# One root for HCl over silicon: the two-gas model

## Premises and conventions

I put solid silicon in contact with a gas of HCl and H₂ at 1000 °C and ask for the HCl pressure at equilibrium. The gas volume $V$ and the temperature $T$ are fixed, the gases are ideal, and some pure solid silicon remains at the end, with activity 1. All pressures below are divided by the standard pressure $p^\circ$ = 10⁵ Pa, so they are pure numbers. I write

- $x$ for HCl,
- $h$ for H₂,
- $y$ for SiCl₂,
- $C$ for total chlorine, counted as atoms: the pressure the chlorine would have if all of it were HCl.

The starting gas holds 1 percent HCl in H₂ at total pressure 1, so $C$ = 0.01 and $h$ = 0.99. To make "fixed $h$" a precise premise, I connect the vessel to a hydrogen reservoir through a membrane that passes H₂ alone. Hydrogen made or used by the reaction then leaves or enters without changing $h$. I remove the membrane further down.

The smallest gas set that carries both silicon and a nonlinear balance needs one silicon chloride beside HCl. I take SiCl₂:

$$\mathrm{Si(s)} + 2\,\mathrm{HCl} \rightleftharpoons \mathrm{SiCl_2} + \mathrm{H_2}.$$

Equality of the chemical potentials on both sides, with $\mu_i=\mu_i^\circ+k_BT\ln p_i$ for each gas, gives

$$y = K_d\,\frac{x^2}{h},\qquad K_d=e^{-\Delta G^\circ/k_BT}.$$

I use an assumed $K_d$ = 2 at this temperature. It corresponds to $\Delta G^\circ$ = −76.0 meV per formula unit. The numbers that follow are therefore those of the model.

## The balance and its closed form

Each SiCl₂ holds two chlorine atoms, so the chlorine balance is

$$C = x + 2y = x + \frac{2K_d}{h}x^2 \equiv F_2(x).$$

The unknown $y$ has gone, and so has the amount of solid. One equation in $x$ is left. Its slope is

$$F_2'(x)=1+\frac{4K_d}{h}x \ge 1 \quad (x\ge 0),$$

and $F_2(0)=0$. For $C>0$ the curve thus crosses the level $C$ once on the positive axis.

The quadratic formula shows the same thing explicitly. The two roots are

$$x_\pm=\frac{h}{4K_d}\left(-1\pm\sqrt{1+\frac{8K_dC}{h}}\right).$$

Their product is $-Ch/(2K_d)$, which is negative, so one root is positive and the other negative. The algebraic equation has two solutions; the requirement that a pressure be positive leaves one. Multiplying the positive root above and below by $1+\sqrt{1+8K_dC/h}$ gives a form without a difference of nearly equal terms when $C$ is small:

$$x_2=\frac{2C}{1+\sqrt{1+8K_dC/h}}.$$

The subscript 2 marks the two-gas model. For the stated gas I get:

- HCl: $x_2$ = 0.009626
- SiCl₂: $y_2$ = 1.872 × 10⁻⁴
- rejected root: $x_-$ = −0.2571

The rejected root would give a positive SiCl₂ pressure, since $y$ depends on $x^2$. It fails because its HCl pressure is negative. Checking the sign of $y$ alone would not have found the fault.

All silicon in the gas came from the solid. The solid has therefore lost $y_2p^\circ/k_BT$ = 1.06 × 10¹⁵ silicon atoms per cm³ of gas volume.

## How the root moves with the load

Differentiating $F_2(x_2)=C$ gives

$$\frac{dx_2}{dC}=\frac{1}{F_2'(x_2)}=\frac{1}{\sqrt{1+8K_dC/h}}.$$

This lies between 0 and 1: added chlorine raises the HCl pressure, but by less than the amount added. The two ends of the range are

$$x_2 = C-\frac{2K_d}{h}C^2+\dots\quad(C\to0),\qquad x_2\sim\sqrt{\frac{hC}{2K_d}}\quad(C\to\infty).$$

At small load the chlorine stays in HCl to leading order. At large load it goes into SiCl₂ to leading order, and the HCl pressure grows as the square root of the load.

The plot below shows $x_2$ against $C$ at fixed $h$ = 0.99 and $K_d$ = 2, together with the leading term of each limit. The root stays below both lines and bends from one to the other around their crossing at $C=h/(2K_d)$ = 0.247.

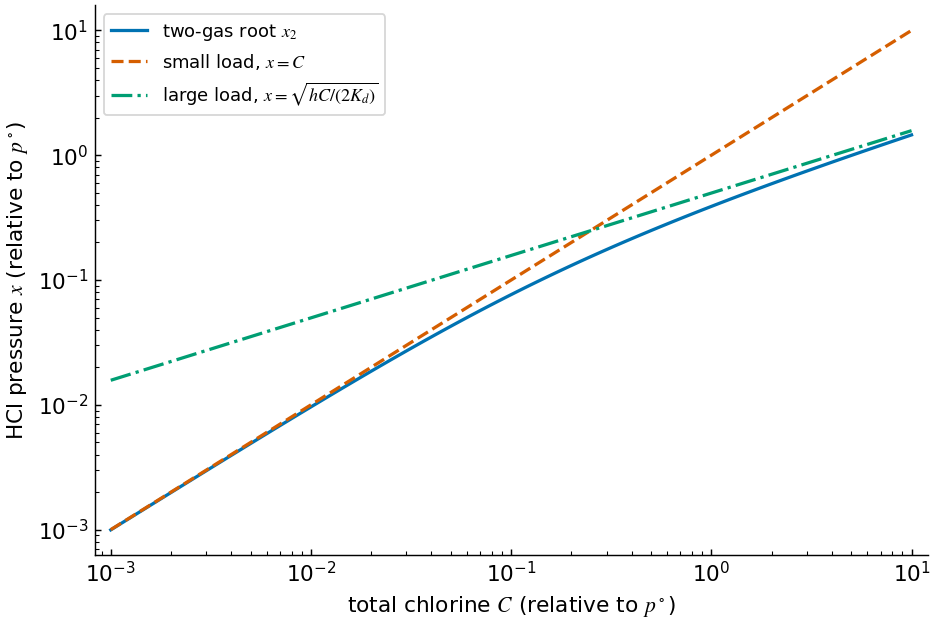

The fraction $\theta=x_2/C$ depends on the single group $K_dC/h$:

$$\theta=\frac{2}{1+\sqrt{1+8K_dC/h}}.$$

It equals one half when $K_dC/h=1$. I can confirm this by hand: $x=C/2$ and $y=C/4$ satisfy the chlorine balance, and $K_dx^2/h=C/4$ holds for $h=K_dC$.

I keep $C$ = 0.01 and change the hydrogen pressure of the reservoir:

| $h$ | $\theta$ | $x_2$ | $y_2$ |
|---|---|---|---|
| 0.99 | 0.963 | 0.00963 | 1.87 × 10⁻⁴ |
| 0.1 | 0.766 | 0.00766 | 0.00117 |
| 0.020 | 0.500 | 0.00500 | 0.00250 |

Each row has its own balance curve and its own single positive root. Less hydrogen moves chlorine from HCl to SiCl₂, because H₂ stands on the product side of the reaction.

## The same root as a minimum

I want a check that doesn't start from the law of mass action. At fixed $T$, $V$ and hydrogen potential, equilibrium minimises the free energy $\Omega$ from which the hydrogen exchange term has been subtracted. I use $y$ as the progress variable, with $x=C-2y$. Up to a constant, and divided by $p^\circ V$, this potential is

$$\omega(y)=x(\ln x-1)+y(\ln y-1)-y\ln\frac{K_d}{h},\qquad x=C-2y.$$

The first two terms come from the ideal gases. The last one collects the standard potentials, the potential of the solid and that of the hydrogen reservoir. The derivatives are

$$\omega'(y)=\ln\frac{y\,h}{K_d\,x^2},\qquad \omega''(y)=\frac{4}{C-2y}+\frac1y.$$

On $0<y<C/2$ the second derivative is positive. The first runs from $-\infty$ to $+\infty$, so it has one zero, and there $y=K_dx^2/h$. A numerical search for the zero of $\omega'$ gives $y$ = 1.872 × 10⁻⁴, against $y_2$ = 1.872 × 10⁻⁴ from the closed form. The monotone balance and the convex free energy locate the same state. The check also tests the factor 2 in the chlorine count, which enters here through $x=C-2y$.

## Comparison with the general statement

Now I admit all the chlorosilanes. For $n=0,\dots,4$,

$$\mathrm{Si(s)}+n\,\mathrm{HCl}+(2-n)\,\mathrm{H_2}\rightleftharpoons \mathrm{SiH}_{4-n}\mathrm{Cl}_n,$$

where a negative coefficient means that H₂ is a product. The hydrogen count on the left is $n+2(2-n)=4-n$, as it must be. With solid silicon present,

$$p_n=K_n\,x^n h^{2-n},$$

and the balance becomes

$$C=F(x)=x+\sum_{n=1}^{4}nK_nx^nh^{2-n}+\frac{2K_d}{h}x^2.$$

Silane, $n=0$, has no chlorine and drops out; its pressure $K_0h^2$ is set by hydrogen. All coefficients of $F$ are non-negative and the coefficient of the bare $x$ is 1. Hence $F(0)=0$, $F'(x)\ge1$ for $x\ge 0$, and $F(x)\ge x$. For every $C>0$ and $h>0$ there is one positive root $x_*$, and it satisfies $x_*\le C$. Once it is known, all the other pressures follow by substitution.

The two-gas model is the case $K_1=\dots=K_4=0$. The argument is the same in both cases, but the general balance has degree 4 while the small one can be solved by a square root.

The small model also gives a bracket for the large one. Let at least one of $K_1,\dots,K_4$ be positive, with the same $C$, $h$ and $K_d$.

**Upper end.** The extra terms are positive, so $F(x_2)>F_2(x_2)=C=F(x_*)$. Since $F$ increases, $x_*<x_2$.

**Lower end.** The ratio $F(x)/x$ is a sum of non-negative powers of $x$, and the SiCl₂ term makes it strictly increasing. From $x_*<x_2$ follows $C/x_*<F(x_2)/x_2$. Together,

$$\frac{C\,x_2}{F(x_2)}<x_*<x_2.$$

**A closer upper end.** $F$ is convex for $x\ge0$, strictly so because of the SiCl₂ term, so its tangent at $x_2$ lies below the curve elsewhere. Evaluating that tangent at $x_*$ gives

$$x_*<x_2-\frac{F(x_2)-C}{F'(x_2)}\equiv x_N.$$

This is one Newton step. The same argument applies at $x_N$, so repeated steps move down towards the root and never pass it. A decreasing sequence bounded below has a limit, and at that limit the Newton correction must vanish, so the limit is $x_*$.

For numbers I assume $K_1$ = 0.004, $K_2$ = 1, $K_3$ = 100 and $K_4$ = 500. The results are:

| quantity | value |
|---|---|
| lower end $Cx_2/F(x_2)$ | 0.0091575 |
| root $x_*$, by bracketing | 0.0092014 |
| one Newton step $x_N$ | 0.0092038 |
| two Newton steps | 0.0092014 |
| two-gas root $x_2$ | 0.0096256 |

The chlorine is then distributed as follows:

| gas | Cl atoms | pressure | share of chlorine in percent |
|---|---|---|---|
| HCl | 1 | 0.00920 | 92.0 |
| SiH₃Cl | 1 | 3.64 × 10⁻⁵ | 0.364 |
| SiH₂Cl₂ | 2 | 8.47 × 10⁻⁵ | 1.69 |
| SiHCl₃ | 3 | 7.87 × 10⁻⁵ | 2.36 |
| SiCl₄ | 4 | 3.66 × 10⁻⁶ | 0.146 |
| SiCl₂ | 2 | 1.71 × 10⁻⁴ | 3.42 |

The SiCl₂ pressure is lower here than in the two-gas model, because it follows $x^2$ at the same $h$ and $x_*<x_2$.

## Monotone in $x$, but not in $h$

The uniqueness belongs to the variable $x$ at fixed $h$. I should not read a general trend with hydrogen into it. In the SiCl₂ model, the formula for $x_2$ shows that $x$ rises with $h$. If SiH₃Cl is instead the one silicon gas, the balance is $C=x+K_1hx$ and

$$x=\frac{C}{1+K_1h},$$

which falls with $h$. Both models have one positive root at each $h$. The direction in which that root moves with hydrogen depends on the gas set.

## Removing the hydrogen reservoir

I close the membrane and return to the two-gas model. The vessel starts with HCl at pressure $C$ and H₂ at pressure $h_0$ = 0.99. Each SiCl₂ formed now leaves one H₂ in the vessel:

$$x=C-2y,\qquad h=h_0+y=h_0+\frac{C-x}{2}.$$

The balance is

$$C=x+\frac{2K_dx^2}{h_0+(C-x)/2}.$$

On $0\le x\le C$ the denominator is positive and falls as $x$ grows, so the right side still increases with $x$. It runs from 0 to a value above $C$, and there is again one admissible root. In terms of $y$,

$$y(h_0+y)=K_d(C-2y)^2,$$

whose smallest positive solution is

$$y_c=\frac{2K_dC^2}{h_0+4K_dC+\sqrt{h_0^2+8K_dCh_0+4K_dC^2}}.$$

This is the right solution: the monotone balance guarantees one in $0<y<C/2$, and the smallest positive solution cannot lie above it. For $K_d>1/4$ the quadratic has a second positive $y$. It lies above $C/2$ and would make $x$ negative.

The closed vessel gives $x_c=C-2y_c$, which exceeds $x_2$ by the fraction 6.8 × 10⁻⁶. The sign follows from the previous section: the reaction raises $h$, and in this model a higher $h$ raises $x$. For the stated gas, that fraction is the whole effect of the fixed-$h$ premise on the two-gas root.

## From etching to deposition with the same root

The balance contains the total chlorine but not the silicon brought in by the feed. I restore the reservoir and let the feed carry silicon at pressure $s$, counted as atoms, with the same $C$. As long as solid remains, the final gas is unchanged. The silicon deposited, expressed as a pressure, is

$$D=s-y_2=s-\frac{C-x_2}{2}.$$

With HCl as the feed, $s=0$ and $D=-y_2$: the solid is etched. The solid neither gains nor loses at $s=y_2$, which is a silicon-to-chlorine ratio of

$$\frac{s}{C}=\frac{1-\theta}{2},$$

or 0.0187 for the stated gas. A feed with one silicon atom for two chlorine atoms has $s=C/2$, and then $D=x_2/2$ = 0.00481. This is positive for every $C>0$, so in the two-gas model such a feed deposits silicon at any load. The root $x_2$ fixes the gas, and the silicon in the feed decides whether the solid grows or shrinks.